\section*{Which quantity stays fixed at the glass transition?}

Let $q=|dT/dt|$ be the cooling rate and $\tau(T)$ the equilibrium relaxation time. The liquid falls out of equilibrium at a temperature $T$ that depends on $q$; at a reference rate it is $T_g$. The fragility is
\begin{equation}
m=\left.\frac{d\log_{10}\tau}{d(T_g/T)}\right|_{T_g}=-T_g\left.\frac{d\log_{10}\tau}{dT}\right|_{T_g}.
\end{equation}

\subsection*{Where the assumption enters}

Assume that fall-out occurs at $q\tau=\theta$, where $\theta$ is a fixed temperature interval. Then $\log_{10}q=\log_{10}\theta-\log_{10}\tau$. Because $\theta$ is constant, its derivative vanishes, and at $T_g$
\begin{equation}
\frac{d\log_{10}q}{dT}=\frac{m}{T_g},\qquad \frac{dT}{d\log_{10}q}=\frac{T_g}{m}.
\end{equation}
Equivalently, $d\ln q/d(1/T)=-E/R$ with $E=\ln(10)\,mRT_g$.

\subsection*{Dropping it}

Now let fall-out occur when $\tau$ grows by a fixed number $C$ of seconds per second of cooling:
\begin{equation}
q\left|\frac{d\tau}{dT}\right|=C,\qquad\text{so}\qquad q\tau=\theta(T)=\frac{C}{|d\ln\tau/dT|}.
\end{equation}
Take the Vogel--Fulcher--Tammann form $\tau=\tau_0\exp[B/(T-T_0)]$ with $B>0$ and $T>T_0$.

\textbf{Predict:} does $\theta$ rise or fall with $T$, and does a decade in $q$ then shift the transition by more or fewer kelvins?

Differentiation gives $|d\ln\tau/dT|=B/(T-T_0)^2$, so $\theta=C(T-T_0)^2/B$ rises with $T$. Hence
\begin{equation}
\frac{d\ln q}{dT}=\frac{B}{(T-T_0)^2}+\frac{2}{T-T_0}.
\end{equation}
At $T_g$ the first term equals $m\ln(10)/T_g$. Dividing by $\ln 10$ and inverting,
\begin{equation}
\frac{dT}{d\log_{10}q}=\frac{T_g}{m}\,\frac{1}{1+\delta}=\frac{T_g}{m}\left(1-\delta+O(\delta^2)\right),\qquad
\delta=\frac{2T_g}{m\ln(10)\,(T_g-T_0)}.
\end{equation}
The shift is smaller: fewer kelvins per decade.

\textbf{Predict:} if you still read an activation energy from the slope of $\ln q$ against $1/T$, is it above or below $E$?

Since $-R\,d\ln q/d(1/T)=RT^2\,d\ln q/dT$, the slope at $T_g$ gives
\begin{equation}
E_{\mathrm{app}}=E(1+\delta)=E+\frac{2RT_g^2}{T_g-T_0},
\end{equation}
which lies above $E$.

\subsection*{Size for a fibre glass}

Consider a model chalcogenide fibre glass of the As$_2$Se$_3$ kind, with assumed values $T_g=450$~K at $q=0.1$~K/s, $m=40$ and $T_0=300$~K. The results belong to this model. The correction is $\delta=6.5\,\%$:

\begin{center}
\begin{tabular}{lc}
Local slope & K per decade\\ \hline
Fixed $q\tau$ & 11.25\\
Fixed $q|d\tau/dT|$, first order in $\delta$ & 10.52\\
Fixed $q|d\tau/dT|$, all orders & 10.56
\end{tabular}
\end{center}

\textbf{Predict:} a second fibre is cooled at 1~K/s. Which criterion gives it the higher transition temperature?

Choose $\theta$ and $C$ so that both criteria give $T_g$ at the slower rate. With $w=T_g-T_0$, $b=B/w$ and $x=(T-T_0)/w$, the fixed product requires $b(1-1/x)=\ln 10$, whereas the fixed derivative requires
\begin{equation}
b\left(1-\frac1x\right)+2\ln x=\ln 10.
\end{equation}
The shifts $w(x-1)$ are 12.16~K and 11.33~K respectively. The fixed product therefore puts the second fibre's transition 0.83~K higher. These finite shifts include the change of slope across the decade.

The two curves separate steadily as cooling gets faster, with the fixed product always giving the higher transition temperature, and both steepen from decade to decade. They show the shift $T-T_g$ against the cooling rate for the model glass, with $T_g=450$ K, $m=40$ and $T_0=300$ K held fixed and both criteria matched at 0.1 K/s. The vertical line marks the second fibre's rate.

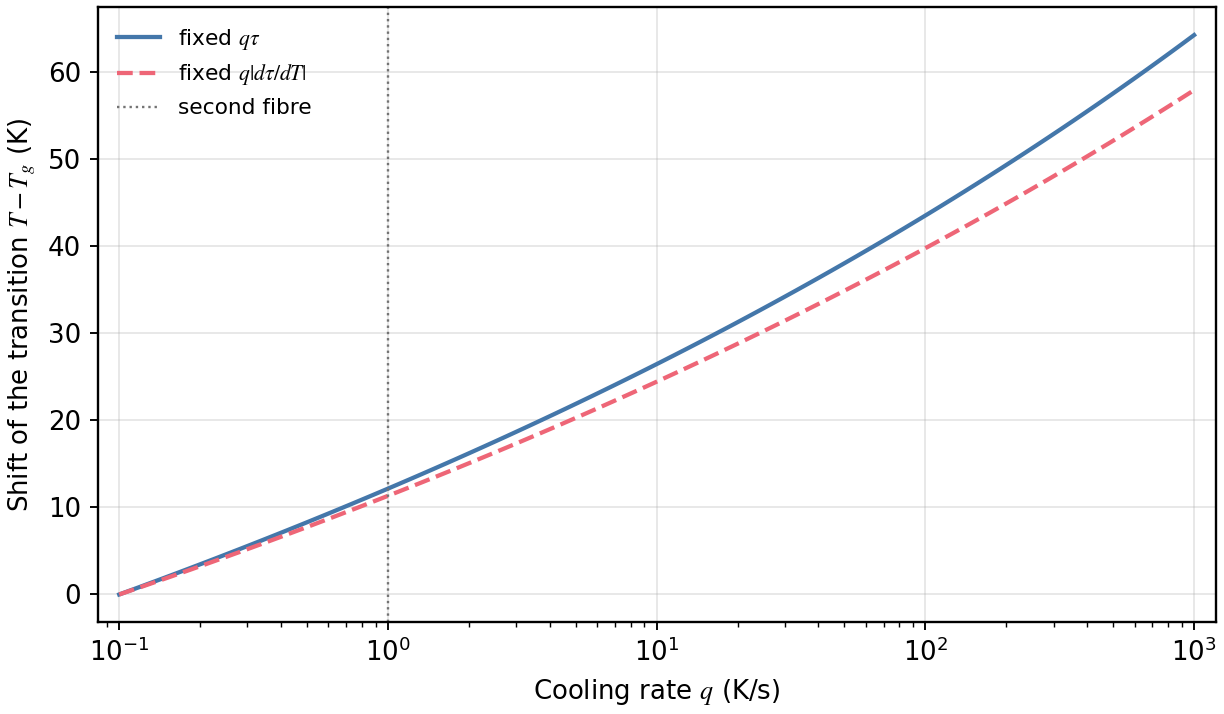

